# Appendix: Silicate growth from a finite Mn reservoir

A Cu-Mn film of thickness $h$ lies on SiO$_2$. Mn leaves the film through its lower face and is bound in a silicate layer of thickness $X(t)$ between film and oxide. The problems below rest on these premises.

- The geometry is planar. Fluxes are counted per unit area and are positive from the film towards the oxide. The upper face of the film is closed to Mn.
- The Mn concentration $c(t)$ (atoms per volume) is uniform in the film, with $c(0)=c_0$. The film thickness $h$ stays constant.
- The silicate contains a fixed number $n$ of bound Mn atoms per volume, and $X(0)=0$. Mobile Mn inside the layer is left out of the solute balance.
- Mobile Mn crosses the layer by Fickian diffusion with a constant coefficient $D$, and its profile is the steady one for the current values of $X$ and $c$. At the film side its concentration is $Kc$, with a constant partition ratio $K$. At the oxide side Mn is bound on arrival, so the mobile concentration there is zero.
- The temperature is constant during growth.

## Problem 1. Thickness at complete consumption

Find the thickness $X_m$ at which the film has lost all its Mn, and express $c$ through $X$.

**Solution.** Per unit area the film initially holds $hc_0$ Mn atoms. At thickness $X$ it holds $hc$, and the silicate holds $nX$. Conservation of Mn gives

$$hc_0 = hc + nX .$$

Setting $c=0$ yields

$$X_m=\frac{hc_0}{n}. \tag{1}$$

Division of the balance by $hc_0$ then gives

$$\frac{c}{c_0}=1-\frac{X}{X_m}. \tag{2}$$

The ratio $X/X_m$ is therefore the consumed share of the solute, and $1-X/X_m$ is the share still in the film.

## Problem 2. Growth law

Derive $dX/dt$ from diffusion through the layer. Find also the ratio of mobile to bound Mn in the layer.

**Solution.** Let $x$ run from the film side ($x=0$) to the oxide side ($x=X$), and let $m(x)$ be the mobile concentration. A steady profile with constant $D$ obeys $m''=0$. With $m(0)=Kc$ and $m(X)=0$,

$$m(x)=Kc\left(1-\frac{x}{X}\right),\qquad J=-D\frac{dm}{dx}=\frac{DKc}{X}.$$

The Mn that arrives during $dt$ builds a new slice of silicate, so $J\,dt=n\,dX$. Inserting equation (2) for $c$ gives

$$\frac{dX}{dt}=\frac{A}{X}\left(1-\frac{X}{X_m}\right),\qquad A=\frac{DKc_0}{n}. \tag{3}$$

The coefficient $A$ has the dimension length squared per time. It is defined by equation (3).

The mobile Mn per unit area is the integral of the linear profile, $KcX/2$. Its ratio to the bound amount $nX$ is $Kc/(2n)$. Since $c\le c_0$, this ratio is at most $Kc_0/(2n)=(A/D)/2$.

## Problem 3. Time as a function of thickness

Integrate equation (3) from $X(0)=0$.

**Solution.** For $0\le X<X_m$ the variables separate:

$$A\,dt=\frac{X\,dX}{1-X/X_m}.$$

The right-hand side is finite at $X=0$, so the integral may start there although the growth rate diverges at that point. The fraction splits as

$$\frac{X}{1-X/X_m}=-X_m+\frac{X_m}{1-X/X_m}.$$

The first term integrates to $-X_mX$. The second integrates to $-X_m^2\ln(1-X/X_m)$, because the derivative of $\ln(1-X/X_m)$ is $-1/[X_m(1-X/X_m)]$. Both vanish at $X=0$. Hence

$$At=-X_m^2\ln\left(1-\frac{X}{X_m}\right)-X_mX. \tag{4}$$

In the reduced variables $u=X/X_m$ and $\tau=At/X_m^2$ this becomes

$$\tau=g(u),\qquad g(u)=-\ln(1-u)-u. \tag{5}$$

Since $g'(u)=u/(1-u)$ is positive for $0<u<1$, each time belongs to one thickness. As $u\to1$ the logarithm diverges, so complete consumption is not reached in a finite time.

## Problem 4. Early growth

Show that equation (4) starts as a parabolic law, and find the first correction due to exhaustion.

**Solution.** The series $-\ln(1-u)=\sum_{k\ge1}u^k/k$ holds for $0\le u<1$. Its first term cancels against $-u$ in $g$:

$$g(u)=\sum_{k=2}^{\infty}\frac{u^k}{k}=\frac{u^2}{2}+\frac{u^3}{3}+\dots \tag{6}$$

The leading term gives $\tau=u^2/2$, which is $X^2=2At$. All further terms are positive, so $\tau>u^2/2$ and

$$X<\sqrt{2At}\qquad(t>0).$$

For the correction, set $s=\sqrt{2\tau}$ and try $u=s+as^2+\dots$. Then

$$g(u)=\frac{u^2}{2}+\frac{u^3}{3}+\dots=\frac{s^2}{2}+\left(a+\frac13\right)s^3+\dots$$

This must equal $\tau=s^2/2$, so $a=-1/3$. With $s=\sqrt{2At}/X_m$,

$$X=\sqrt{2At}-\frac{2At}{3X_m}+\dots \tag{7}$$

To leading order the relative shortfall from the parabola is $s/3$. It grows as the square root of time.

## Problem 5. Thickness as a function of time, and late growth

Solve equation (5) for $u$. Find the consumed share at the time when the parabola $X^2=2At$ would reach $X_m$. Determine how the remaining solute decays at late times.

**Solution.** Let $w=1-u=c/c_0$ be the remaining share. Equation (5) reads $\tau=-\ln w-1+w$. Exponentiation gives

$$w\,e^{-w}=e^{-1-\tau},\qquad\text{or}\qquad(-w)\,e^{-w}=-e^{-1-\tau}.$$

The Lambert function $W$ is defined by $W(z)e^{W(z)}=z$. Here $-w$ lies between $-1$ and 0, which is the range of the principal branch $W_0$ for $-1/e\le z<0$. Therefore $w=-W_0(-e^{-1-\tau})$ and

$$X(t)=X_m\left[1+W_0\left(-e^{-1-At/X_m^2}\right)\right]. \tag{8}$$

The parabola reaches $X_m$ at $\tau=1/2$. Equation (8) gives $u=$ 0.698 there, so a share of 0.302 of the solute is still in the film. These two numbers do not depend on $A$, $h$ or $c_0$.

For late times, write the relation for $w$ as $w=e^{w}e^{-1-\tau}$. As $\tau\to\infty$, $w\to0$ and $e^w\to1$, so

$$\frac{c}{c_0}\to\exp\left(-1-\frac{At}{X_m^2}\right). \tag{9}$$

The remaining solute decays exponentially with the time constant $X_m^2/A$. At any finite time the true share exceeds the right-hand side of equation (9) by the factor $e^w$.

Equation (8) is plotted in the reduced variables $X/X_m$ and $\tau=At/X_m^2$, in which no parameter remains, together with the parabola and the late-time form (9), written as $X/X_m=1-e^{-1-\tau}$. The full solution starts along the parabola, falls below it and then approaches the late-time form from below. The parabola crosses the line of complete consumption at $\tau=1/2$, while the full solution stays under it.

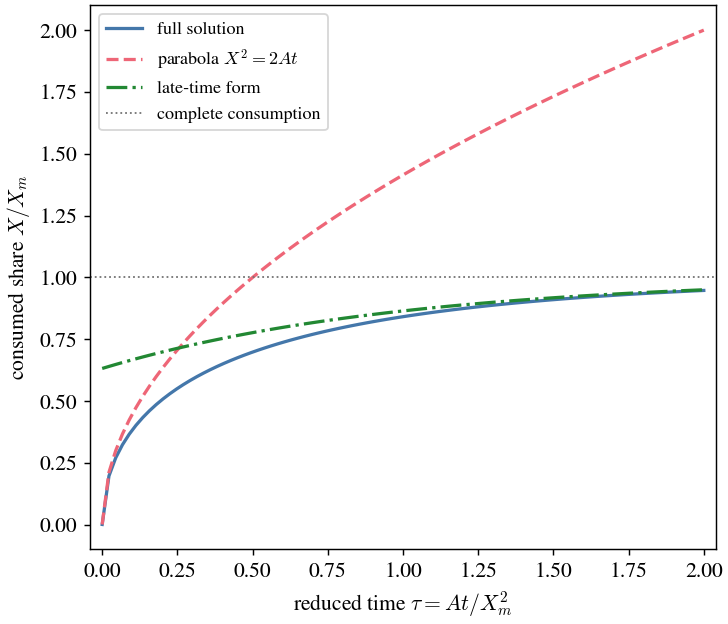

## Problem 6. Exhaustion from two thickness readings

A layer has thickness $X_1$ at time $t_1$ and $2X_1$ at time $t_2$. Show that $t_2/t_1$ fixes $X_m$. Evaluate $X_m$ and $A$ for the made-up readings $X_1=$ 1.5 nm, $t_1=$ 100 s and $t_2=$ 600 s of a model film.

**Solution.** Let $v=X_1/X_m$, with $0<v<1/2$. The factor $X_m^2/A$ cancels from the ratio of times:

$$\frac{t_2}{t_1}=r(v)=\frac{g(2v)}{g(v)}=\frac{\sum_{k\ge2}2^k\,v^k/k}{\sum_{k\ge2}v^k/k}. \tag{10}$$

This is the mean of $2^k$ with the positive weights $v^k/k$. Differentiation with respect to $\ln v$ multiplies each weight by $k$, so

$$\frac{dr}{d\ln v}=\langle k\,2^k\rangle-\langle k\rangle\langle2^k\rangle .$$

The right-hand side is the covariance of $k$ and $2^k$. It is positive because both quantities increase with $k$. Thus $r$ rises steadily with $v$. It starts from 4 at $v\to0$, where the $k=2$ terms dominate, and diverges at $v\to1/2$, where $g(2v)$ diverges. Every ratio above 4 therefore belongs to one value of $v$, and a ratio of 4 is the parabolic limit.

The readings give $t_2/t_1=$ 6. The root of equation (10) is $v=$ 0.334, and hence $X_m=X_1/v=$ 4.49 nm. Equation (5) at the first reading then gives $A=g(v)\,X_m^2/t_1=$ 0.0146 nm$^2$/s.

## Problem 7. Influence of film thickness and solute content

With $D$, $K$ and $n$ fixed, how do $h$ and $c_0$ change (a) the time to consume a given share $u$ of the solute and (b) the time to reach a given thickness $X$?

**Solution.** (a) Equations (1) and (3) give

$$\frac{X_m^2}{A}=\frac{h^2c_0}{nDK},\qquad t_u=\frac{h^2c_0}{nDK}\,g(u). \tag{11}$$

Doubling $h$ makes the time four times as long. Doubling $c_0$ makes it twice as long.

(b) Equation (6), multiplied by $X_m^2/A$, gives

$$t=\frac1A\left[\frac{X^2}{2}+\frac{X^3}{3X_m}+\frac{X^4}{4X_m^2}+\dots\right]. \tag{12}$$

A larger $h$ raises $X_m$ and leaves $A$ unchanged. The time to a given $X$ then falls towards the parabolic value $(X^2/2)/A$. A larger $c_0$ raises both $A$ and $X_m$, and both changes shorten the time.

A thicker film thus reaches a given silicate thickness sooner but gives up a given share of its Mn later.

## Problem 8. A 50 nm Cu-Mn film on SiO$_2$ at 350 °C

Treat a model film of thickness $h=$ 50 nm at 350 °C with the following assumed parameters:

- initial Mn atomic fraction 2 %, and 8.5 × 10²² cm$^{-3}$ atoms in the film;
- $n=$ 2 × 10²² cm$^{-3}$ bound Mn atoms in the silicate;
- partition ratio $K=$ 0.01, taken as independent of temperature;
- $D=D_0\exp(-E_a/k_BT)$ with $D_0=$ 10⁻³ cm$^2$/s and $E_a=$ 1.2 eV.

Find (a) $X_m$, $A$ and the time constant; (b) the times for several consumed shares; (c) the state after an anneal of 1800 s; (d) the anneal time that leaves a share of 0.05 of the Mn in the film; (e) the temperature at which the time in (d) is halved.

**Solution.** (a) The initial Mn concentration is the atomic fraction times the atomic density, $c_0=$ 1.70 × 10²¹ cm$^{-3}$. Equation (1) gives

$X_m=$ 4.25 nm.

At $T=$ 623.15 K the diffusion coefficient is $D=$ 1.97 × 10⁻¹³ cm$^2$/s. Equation (3) gives

$A=$ 0.0168 nm$^2$/s,

and the time constant is $X_m^2/A=$ 1080 s. The ratio of mobile to bound Mn in the layer is at most $Kc_0/(2n)=$ 4.25 × 10⁻⁴.

(b) Equation (4) gives the times in the third column. The last column is the time $(X^2/2)/A$ that the parabola would need for the same thickness.

| Consumed share $X/X_m$ | $X$ (nm) | $t$ (s) | $(X^2/2)/A$ (s) |
|---|---|---|---|
| 0.5 | 2.12 | 208 | 135 |
| 0.9 | 3.83 | 1510 | 436 |
| 0.99 | 4.21 | 3900 | 528 |

The ratio of the two times is $g(u)/(u^2/2)$. It is 1.55 in the first row and 7.38 in the last.

(c) After 1800 s, $\tau=At/X_m^2=$ 1.67. Equation (8) gives

$X=$ 3.93 nm,

and the share of Mn left in the film is 0.0746. The late-time form (9) gives 0.0692 for this share. The parabola would give $\sqrt{2At}=$ 7.77 nm, which exceeds $X_m$ and would require more Mn than the film contained.

(d) A remaining share $w$ means $u=1-w$. Equation (5) becomes

$$t=\frac{X_m^2}{A}\left(-\ln w-1+w\right),$$

and with $w=$ 0.05 the anneal time is 2200 s.

(e) By equation (11) the time for a given share is inversely proportional to $D$, since $K$ and the other factors do not change with temperature in this model. Halving the time requires twice the diffusion coefficient. With $T'$ as the new temperature,

$$\frac{E_a}{k_B}\left(\frac1T-\frac1{T'}\right)=\ln2,\qquad\frac1{T'}=\frac1T-\frac{k_B\ln2}{E_a}.$$

This gives $T'=$ 643.10 K, a rise of 19.9 K. The limiting thickness $X_m$ is the same at both temperatures, because equation (1) contains neither $D$ nor $K$.